# Collapse of a cap wafer onto a shallow cavity floor

A cap bonded over a cavity gains adhesion energy by attaching its middle to the cavity floor and pays for it in bending energy. The balance of the two defines one length $L$. A stable stuck state exists for half-widths $a>L$, and it lies below the flat state in energy for $a>4L/3$.

## 1. Conventions and premises

The cavity has half-width $a$ and depth $d$, and the cap has thickness $h$. The coordinate $x$ runs across the cavity, with the rims at $x=\pm a$, and $y$ runs along it. The coordinate $z$ is measured from the mid-plane of the cap towards the floor.

The deflection $w(x)$ is positive towards the floor. The underside of the flat cap is level with the rims, so $w=d$ means contact with the floor. A prime denotes the derivative across the cavity. All energies are per unit length along $y$, with zero at the flat cap.

1. **Long cavity.** Nothing depends on $y$, and the strain along $y$ vanishes.
2. **Thin elastic cap.** The cap is a homogeneous, isotropic, linearly elastic Kirchhoff plate with Young's modulus $Y$ and Poisson's ratio $\nu$. Normals to the mid-plane stay straight and normal, the stress $\sigma_{zz}$ is zero, slopes are small, and $h$ is small compared with the bent spans. The flat cap is free of stress.
3. **Rigid wafer.** The bond outside the cavity clamps the cap, so $w=w'=0$ at $x=\pm a$. The floor is flat and impenetrable, so $w\le d$.
4. **Contact adhesion.** Each unit area of contact lowers the energy by the work of adhesion $W>0$, which is the same for closing and for opening. No force acts across an open gap, and the floor exerts no tangential force.
5. **No load.** The pressures on the two faces of the cap are equal, and no other external force acts.
6. **Bending alone.** The energy of stretching the mid-plane is omitted. Section 8 restores it.

A shape $w(x)$ is *admissible* if it obeys premise 3, if $w$ and $w'$ are continuous, and if $w''$ is square-integrable. Its greatest deflection is written

$$\delta=\max_x w(x),\qquad 0\le\delta\le d .$$

A shape is *touching* if $\delta=d$ and *detached* if $\delta<d$.

The distance between two shapes is the maximum over $x$ of the magnitude of their difference. A shape is *stable* if no admissible shape within some small distance of it has lower energy. It is *metastable* if it is stable and some other admissible shape has lower energy.

## 2. The energy of a shape

By premise 2, a point at height $z$ is displaced along $x$ by $-zw'$. Its strain is

$$\varepsilon_{xx}=-z\,w'' .$$

With $\sigma_{zz}=0$, Hooke's law reads

$$Y\varepsilon_{xx}=\sigma_{xx}-\nu\sigma_{yy},\qquad Y\varepsilon_{yy}=\sigma_{yy}-\nu\sigma_{xx}.$$

Premise 1 sets $\varepsilon_{yy}=0$, so $\sigma_{yy}=\nu\sigma_{xx}$ and

$$\sigma_{xx}=\bar Y\varepsilon_{xx},\qquad \bar Y=\frac{Y}{1-\nu^2}. \tag{1}$$

The elastic energy per volume is $\tfrac12\sigma_{xx}\varepsilon_{xx}=\tfrac12\bar Yz^2w''^2$. Integration through the thickness gives the energy per area and defines the flexural rigidity $D$:

$$\int_{-h/2}^{h/2}\tfrac12\bar Yz^2w''^2\,dz=\tfrac12Dw''^2,\qquad D=\frac{Yh^3}{12(1-\nu^2)}. \tag{2}$$

Let $c$ be the total width over which $w=d$. By premises 4 to 6 the energy is

$$U[w]=B[w]-Wc,\qquad B[w]=\frac D2\int_{-a}^{a}w''^2\,dx . \tag{3}$$

The bending energy $B$ is positive for every clamped shape other than $w=0$. Indeed $B=0$ requires $w''=0$, and a straight line that vanishes at both rims is zero.

## 3. Least bending energy of one span

Take a span of length $\ell$ with a coordinate $s$ measured from the rim. Let it start clamped and end level at deflection $\delta$:

$$w(0)=w'(0)=0,\qquad w(\ell)=\delta,\qquad w'(\ell)=0 . \tag{4}$$

**Shape.** The Euler–Lagrange equation of $\int w''^2ds$ is $w''''=0$, whose solutions are cubics. The conditions at $s=0$ leave $w=A s^2+C s^3$. The conditions at $s=\ell$ are

$$A\ell^2+C\ell^3=\delta,\qquad 2\ell A+3\ell^2C=0 .$$

Hence $A=3\delta/\ell^2$ and $C=-2\delta/\ell^3$. With $\xi=s/\ell$, the cubic and its derivatives are

$$w_c=\delta\,(3\xi^2-2\xi^3),\qquad w_c'=\frac{6\delta}{\ell}\,\xi(1-\xi),\qquad w_c''=\frac{6\delta}{\ell^2}\,(1-2\xi). \tag{5}$$

For $\delta>0$ the slope is positive inside the span. The cubic therefore rises steadily from $0$ to $\delta$ and does not penetrate the floor. Its greatest slope is $3\delta/(2\ell)$, at mid-span. Its curvature has the greatest magnitude, $6\delta/\ell^2$, at the two ends.

**Energy.** Since $\int_0^1(1-2\xi)^2d\xi=1/3$,

$$\frac D2\int_0^\ell w_c''^2\,ds=\frac D2\cdot\frac{36\delta^2}{\ell^4}\cdot\frac{\ell}{3}=\frac{6D\delta^2}{\ell^3}. \tag{6}$$

**Minimum property.** Any other function obeying (4) is $w_c+\eta$, where $\eta$ and $\eta'$ vanish at both ends. Two integrations by parts give

$$\int_0^\ell w_c''\eta''\,ds=\Big[w_c''\eta'-w_c'''\eta\Big]_0^\ell+\int_0^\ell w_c''''\,\eta\,ds=0 . \tag{7}$$

The bracket vanishes by the end conditions on $\eta$, and the last integral vanishes because $w_c$ is a cubic. The energy then has no cross term:

$$\frac D2\int_0^\ell (w_c''+\eta'')^2ds=\frac{6D\delta^2}{\ell^3}+\frac D2\int_0^\ell\eta''^2\,ds . \tag{8}$$

So (6) is the least bending energy compatible with (4), and it is reached for $\eta=0$ alone.

## 4. Detached shapes

A detached shape has $c=0$, so $U=B\ge0$.

**The flat cap is stable.** Every shape at a distance less than $d$ from $w=0$ is detached. None of them has negative energy. This holds for every $a$.

**No other detached shape is stable.** If $w\neq0$ is detached, then $tw$ with $0\le t\le1$ is admissible and detached, with energy $t^2B[w]$. The energy falls as soon as $t$ drops below 1.

**Lower bound at given $\delta$.** For $\delta>0$ the greatest deflection is reached at an interior point, where $w'=0$. That point divides the width into spans $\ell_1$ and $\ell_2$ with $\ell_1+\ell_2=2a$. Each span, read from its own rim, obeys (4). By (8), and because $\ell^{-3}$ is convex,

$$U\ge6D\delta^2\left(\frac1{\ell_1^3}+\frac1{\ell_2^3}\right)\ge\frac{12D\delta^2}{a^3}.$$

Write this as

$$U\ge U_t\left(\frac\delta d\right)^2,\qquad U_t=\frac{12Dd^2}{a^3}. \tag{9}$$

Equality holds for two mirror-image cubics that meet at $x=0$. At $\delta=d$ this pair meets the floor along the centre line, with $c=0$ and energy $U_t$. Call it the *line-contact shape*.

## 5. Touching shapes

### Reduction to two lengths

Let $x_1$ be the leftmost and $x_2$ the rightmost point at which a touching shape has $w=d$. The two may coincide. Each is an interior maximum of $w$, so $w'=0$ there. The outer spans have lengths

$$\ell_1=a+x_1,\qquad \ell_2=a-x_2,$$

which lie in the triangle

$$\ell_1>0,\qquad \ell_2>0,\qquad \ell_1+\ell_2\le2a . \tag{10}$$

Build a comparison shape $w_*$ with the same $\ell_1$ and $\ell_2$. It follows the cubic (5), with $\delta=d$, on each outer span, and it lies on the floor from $x_1$ to $x_2$.

The difference $\eta=w-w_*$ vanishes, together with its slope, at $-a$, $x_1$, $x_2$ and $a$. The cross term between $w_*''$ and $\eta''$ vanishes on the outer spans by (7). It vanishes on the middle part because $w_*''=0$ there. Thus

$$B[w_*+t\eta]=B[w_*]+t^2B[\eta].$$

For $0\le t\le1$ the shape $w_*+t\eta=t\,w+(1-t)\,w_*$ is a weighted mean of two admissible shapes, so it is admissible. It touches the floor wherever $w$ does, since $w_*=d$ at all those points. Lowering $t$ from 1 therefore loses no contact, and it lowers the bending energy unless $\eta=0$.

Two conclusions follow. A stable touching shape must be of the form $w_*$, which excludes a raised blister between two contact regions. Also, every touching shape has $U[w]\ge U[w_*]$.

The contact width of $w_*$ is $c=2a-\ell_1-\ell_2$. From (3) and (6),

$$U[w_*]=u(\ell_1)+u(\ell_2),\qquad u(\ell)=\frac{6Dd^2}{\ell^3}-W(a-\ell). \tag{11}$$

### The equilibrium span

The derivatives of $u$ are

$$\frac{du}{d\ell}=W-\frac{18Dd^2}{\ell^4},\qquad \frac{d^2u}{d\ell^2}=\frac{72Dd^2}{\ell^5}>0 . \tag{12}$$

So $u$ is strictly convex. Its single minimum on $\ell>0$ lies at $\ell=L$, where

$$\boxed{L=\left(\frac{18Dd^2}{W}\right)^{1/4}} \tag{13}$$

The length $L$ does not depend on $a$. Substituting $6Dd^2=WL^4/3$ in (11) gives

$$u(\ell)=W\left(\frac{L^4}{3\ell^3}+\ell-a\right),\qquad u(L)=W\left(\frac{4L}{3}-a\right). \tag{14}$$

The excess over the minimum factorises:

$$u(\ell)-u(L)=W\,\frac{3\ell^4-4L\ell^3+L^4}{3\ell^3}=W\,\frac{(\ell-L)^2(3\ell^2+2L\ell+L^2)}{3\ell^3}. \tag{15}$$

It is positive for every $\ell\ne L$.

### Balance at the contact front

Lengthening a span by $d\ell$ releases bending energy $G\,d\ell$ and costs adhesion energy $W\,d\ell$. By (12) and (5),

$$G=\frac{18Dd^2}{\ell^4}=\frac D2\,w_c''(\ell)^2 .$$

The energy release rate thus equals the bending energy per area on the open side of the front. For $\ell<L$ we have $G>W$, and peeling lowers the energy. For $\ell>L$ we have $G<W$, and spreading of the contact lowers it.

At $\ell=L$ the curvature at the front has magnitude $6d/L^2=\sqrt{2}\sqrt{W/D}$. By (1), the greatest bending stress is at $z=\pm h/2$ at the ends of the span:

$$\sigma_{\max}=\bar Y\,\frac h2\,\frac{6d}{L^2}=\sqrt{\frac{6\bar YW}{h}} . \tag{16}$$

It is independent of both $a$ and $d$.

## 6. Existence and stability of the stuck state

The sum $u(\ell_1)+u(\ell_2)$ is strictly convex on the convex region (10). It therefore has at most one local minimum there, which is then its global minimum. The shape $w_*$ varies continuously with $\ell_1$ and $\ell_2$, so a stable touching shape must sit at this minimum. Its position depends on whether the point $(L,L)$ lies inside the triangle.

### Narrow cavity, $a\le L$

The mean span $\bar\ell=(\ell_1+\ell_2)/2$ obeys $\bar\ell\le a\le L$. The function $u$ is convex, and it decreases up to $\ell=L$. Hence

$$u(\ell_1)+u(\ell_2)\ge2u(\bar\ell)\ge2u(a)=U_t .$$

The minimum is at $\ell_1=\ell_2=a$, the line-contact shape. This shape has $c=0$ and gains no adhesion energy. Multiplying it by $t<1$ lifts it off the floor and lowers its energy to $t^2U_t$, so it is not stable.

For $a\le L$ there is no stable touching shape. The flat cap is the sole stable state.

### Wide cavity, $a>L$

Now $(L,L)$ lies inside the triangle and is the minimum. The corresponding shape is the **stuck state**:

$$w_s(x)=\begin{cases}d, & |x|\le a-L,\\[2pt] d\,(3\xi^2-2\xi^3),\quad \xi=(a-|x|)/L, & a-L<|x|\le a .\end{cases}$$

Its contact width and bending energy are

$$c_s=2(a-L),\qquad B_s=\frac{12Dd^2}{L^3}=\frac23\,WL . \tag{17}$$

Its total energy is

$$U_s=B_s-Wc_s=2\left(\frac{4L}{3}-a\right)W. \tag{18}$$

Stability has to be shown against both kinds of neighbouring shape.

*Touching neighbours.* By Section 5 and (15), every other touching shape has $U>U_s$.

*Detached neighbours.* Since $a\neq L$, (15) gives

$$U_t=2u(a)>2u(L)=U_s .$$

A detached shape within a distance $\rho<d$ of $w_s$ has $\delta\ge d-\rho$. By (9) its energy is at least $U_t(1-\rho/d)^2$. Because $U_t>U_s$, this bound exceeds $U_s$ when $\rho$ is small enough.

The stuck state is therefore stable for every $a>L$. In this range there are two stable states, flat and stuck, and no others.

## 7. Energy ordering and barriers

### Which state is lower

The least energy of a detached shape is zero. For $a>L$ the least energy of a touching shape is $U_s$. The sign of (18) therefore decides the global minimum:

$$\boxed{U_s<0\iff a>\frac{4L}{3}} \tag{19}$$

The factor $4/3$ follows from (17). Each free span stores bending energy $WL/3$, and a contact strip of width $L/3$ is needed to repay it. Each half of the cavity must hold that strip in addition to the span $L$.

Under premises 1 to 6 the states are:

| Half-width | Flat cap | Stuck cap |
|---|---|---|
| $a\le L$ | global minimum | no stable state |
| $L<a<4L/3$ | global minimum | metastable |
| $a=4L/3$ | stable, $U=0$ | stable, $U=0$ |
| $a>4L/3$ | metastable | global minimum |

At fixed geometry, (13) turns the two limits into limits on the work of adhesion. A stuck state exists for $W>W_1$ and has the lower energy for $W>W_2$, where

$$W_1=\frac{18Dd^2}{a^4},\qquad W_2=\left(\frac43\right)^4W_1 . \tag{20}$$

Inserting (2) in (13) gives the dependence on the cap:

$$L=\left(\frac32\,\frac{\bar Yh^3d^2}{W}\right)^{1/4}. \tag{21}$$

Both limiting widths scale as $h^{3/4}d^{1/2}(\bar Y/W)^{1/4}$.

### The barrier between the states

Let $a>L$, and consider any continuous path of admissible shapes from the stuck state to the flat state. Along it $\delta$ takes every value between $d$ and $0$. The path thus contains detached shapes with $\delta$ arbitrarily close to $d$. By (9), no such path can keep its energy below a level lower than $U_t$.

The following path reaches $U_t$ and goes no higher.

- Peel both fronts symmetrically from $\ell=L$ to $\ell=a$. The energy $2u(\ell)$ rises steadily from $U_s$ to $U_t$.
- Scale the line-contact shape by $t$, from 1 down to 0. The energy $t^2U_t$ falls steadily to zero.

So $U_t$ is the height of the lowest pass between the two states, among shapes independent of $y$. Put $\lambda=a/L$. The barrier against collapse, measured from the flat state, is

$$\Delta U_{\rm col}=U_t=\frac{2WL}{3\lambda^3}. \tag{22}$$

The barrier against release, measured from the stuck state, follows from (15) with $\ell=a$:

$$\Delta U_{\rm rel}=U_t-U_s=\frac{2WL}{3}\,\frac{(\lambda-1)^2(3\lambda^2+2\lambda+1)}{\lambda^3}. \tag{23}$$

Three consequences follow.

- As $\lambda\to1$ from above, the release barrier vanishes as $4WL(\lambda-1)^2$. The contact width vanishes at the same point.
- At $\lambda=4/3$ the two barriers are equal, each being $9WL/32$.
- The collapse barrier is positive at every finite width. Even for $a>4L/3$, energy must be supplied to bring a flat cap to the floor.

## 8. In-plane energy

### Stretching of the mid-plane

Drop premise 6 and keep the others. Let $v(x)$ be the displacement of the mid-plane along $x$, with $v(\pm a)=0$ at the bonded rims. For small slopes the mid-plane strain is the von Kármán strain

$$\varepsilon_0=v'+\tfrac12w'^2 .$$

The strain at height $z$ is $\varepsilon_0-zw''$. The cross term in its square is odd in $z$ and integrates to zero through the thickness. The energy (3) therefore gains the separate term

$$S=\frac{\bar Yh}{2}\int_{-a}^{a}\varepsilon_0^2\,dx .$$

The end conditions on $v$ fix the integral of the strain:

$$\int_{-a}^a\varepsilon_0\,dx=\frac12\int_{-a}^aw'^2\,dx . \tag{24}$$

The floor exerts no tangential force, so $v$ is otherwise free. By the Cauchy–Schwarz inequality, $S$ at fixed (24) is least when $\varepsilon_0$ is uniform. With $\bar Yh=12D/h^2$ this gives

$$S=\frac{3D}{4ah^2}\left(\int_{-a}^aw'^2\,dx\right)^2 .$$

For two cubic spans of length $\ell$ reaching the floor, (5) gives

$$\int_{-a}^aw'^2\,dx=2\cdot\frac{36d^2}{\ell}\int_0^1\xi^2(1-\xi)^2\,d\xi=\frac{12d^2}{5\ell}. \tag{25}$$

With $\beta=(d/h)^2$, the stretching energy and its ratio to the bending energy are

$$S=3\left(\frac65\right)^2\frac{\beta Dd^2}{a\ell^2},\qquad \frac SB=\frac9{25}\,\beta\,\frac\ell a . \tag{26}$$

Since $\ell\le a$, the ratio is at most $9\beta/25$. Premise 6 thus corresponds to $9\beta/25\ll1$.

### Bounds on the equal-energy width

Because $S\ge0$, no shape acquires negative energy for $a\le4L/3$. For an upper bound, use $w_s$ as a trial shape. By (18) and (26),

$$U_s+S=2WL\left(\frac43-\lambda+\frac{3\beta}{25\lambda}\right).$$

This is negative when $\lambda$ exceeds the positive root of $\lambda^2-\tfrac43\lambda-\tfrac{3}{25}\beta=0$. A shape of negative energy must be in contact with the floor. The half-width $a_E$ at which contact becomes energetically favourable therefore obeys

$$\frac{4L}{3}\le a_E\le\lambda_+L,\qquad \lambda_+=\frac23+\sqrt{\frac49+\frac{3\beta}{25}} . \tag{27}$$

### Shift of the existence limit

At fixed spans the cubic makes $B$ stationary. A change of shape of order $\beta$ then alters the energy at order $\beta^2$. To first order in $\beta$, the energy of a symmetric stuck shape is thus $2u(\ell)+S$, with $S$ from (26). Setting its derivative with respect to $\ell$ to zero gives

$$W-\frac{18Dd^2}{\ell^4}-3\left(\frac65\right)^2\frac{\beta Dd^2}{a\ell^3}=0,$$

or, by (13),

$$\ell^4=L^4\left(1+\frac{6\beta}{25}\,\frac\ell a\right).$$

The contact shrinks to a line when $\ell=a$. To first order in $\beta$ this happens at the half-width

$$a_C=L\left(1+\frac{3\beta}{50}\right). \tag{28}$$

### Scale of residual stress

Suppose that the flat cap carries a uniform stress $\sigma_0$ along $x$, positive in tension. The energy then gains the term $\sigma_0h\int\varepsilon_0\,dx$. By (24) and (25), this term is $6\sigma_0hd^2/(5L)$ for the shape $w_s$. Its ratio to the bending energy $B_s$ is $\sigma_0/\sigma_*$, where

$$\sigma_*=\frac{10D}{hL^2}. \tag{29}$$

## 9. Numerical illustration: a nitride membrane

Take a model silicon nitride membrane of thickness $h$ = 2 µm over a long cavity of depth $d$ = 1 µm. Its parameters are assumed: $Y$ = 250 GPa, $\nu$ = 0.25, a work of adhesion to the floor $W$ = 0.1 J/m², and no residual stress. All results below are those of this model.

**Limits.** Equations (1) and (2) give $\bar Y$ = 267 GPa and $D$ = 1.78 × 10⁻⁷ N m. By (13) and (19):

- a stable stuck state exists for half-widths above $L$ = 75.2 µm;
- it has the lower energy for half-widths above $4L/3$ = 100.3 µm.

**Premises.** In the stuck state the greatest slope is $3d/(2L)$ = 0.0199, and $h/L$ = 0.0266. Both are small, as premise 2 requires. The greatest bending stress (16) is 283 MPa. The scale (29), at which the residual-stress term of the shape $w_s$ would equal its bending energy, is 157 MPa.

**Three cavities.** The bending energy of the stuck state is $B_s$ = 5.01 × 10⁻⁶ J/m at every half-width above $L$. Equations (9), (17), (18) and (23) give the following values.

| Quantity | Narrow | Intermediate | Wide |
|---|---|---|---|
| Half-width $a$ (µm) | 60 | 90 | 120 |
| $\lambda=a/L$ | 0.798 | 1.20 | 1.60 |
| Line-contact energy $U_t$ (J/m) | 9.88 × 10⁻⁶ | 2.93 × 10⁻⁶ | 1.23 × 10⁻⁶ |
| Contact width $c_s$ (µm) | – | 29.6 | 89.6 |
| Stuck energy $U_s$ (J/m) | – | 2.06 × 10⁻⁶ | −3.94 × 10⁻⁶ |
| Release barrier (J/m) | – | 8.70 × 10⁻⁷ | 5.18 × 10⁻⁶ |
| Stuck state | none | metastable | global minimum |

By (20), the intermediate cavity would lose its stuck state if $W$ fell to 0.0488 J/m². Its stuck state would become the global minimum if $W$ rose above 0.154 J/m².

**Stretching.** Here $\beta$ = 0.250, so by (26) the stretching energy of the cubic shapes is at most 9.0% of their bending energy. To first order, (28) moves the existence limit up by 1.5%, to 76.3 µm. By (27), the equal-energy half-width lies between 100.3 µm and 101.9 µm, a rise of at most 1.7%.

Each of the three cavities stays on the same side of both limits. Once pressed to the floor and unloaded, the model membrane has no stable contact in the narrow cavity, can stay stuck metastably in the intermediate one, and has its lowest energy stuck in the wide one.

How do the stuck state and the pass that separates it from the flat cap move as the cavity widens? The plot shows $U_s$ and $U_t$ in units of $WL$ for the model membrane, with bending alone and with $h$ = 2 µm, $d$ = 1 µm and $W$ = 0.1 J/m² held fixed. The curves meet at $a=L$ = 75.2 µm and the gap between them, the release barrier, grows from there: $U_s$ falls linearly and drops below the flat cap at $4L/3$ = 100.3 µm, while $U_t$, the collapse barrier, falls as $a^{-3}$ and stays positive.

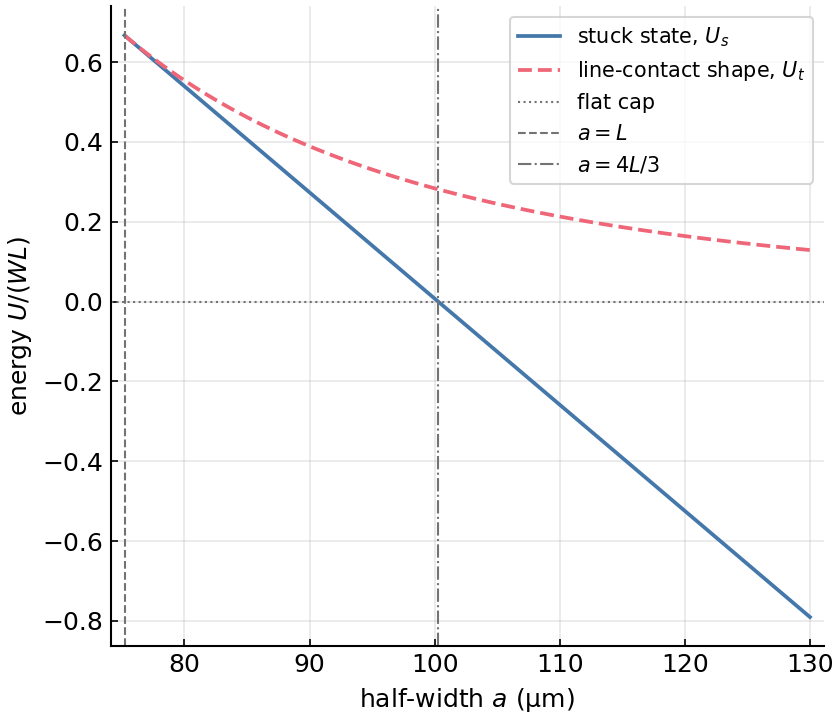

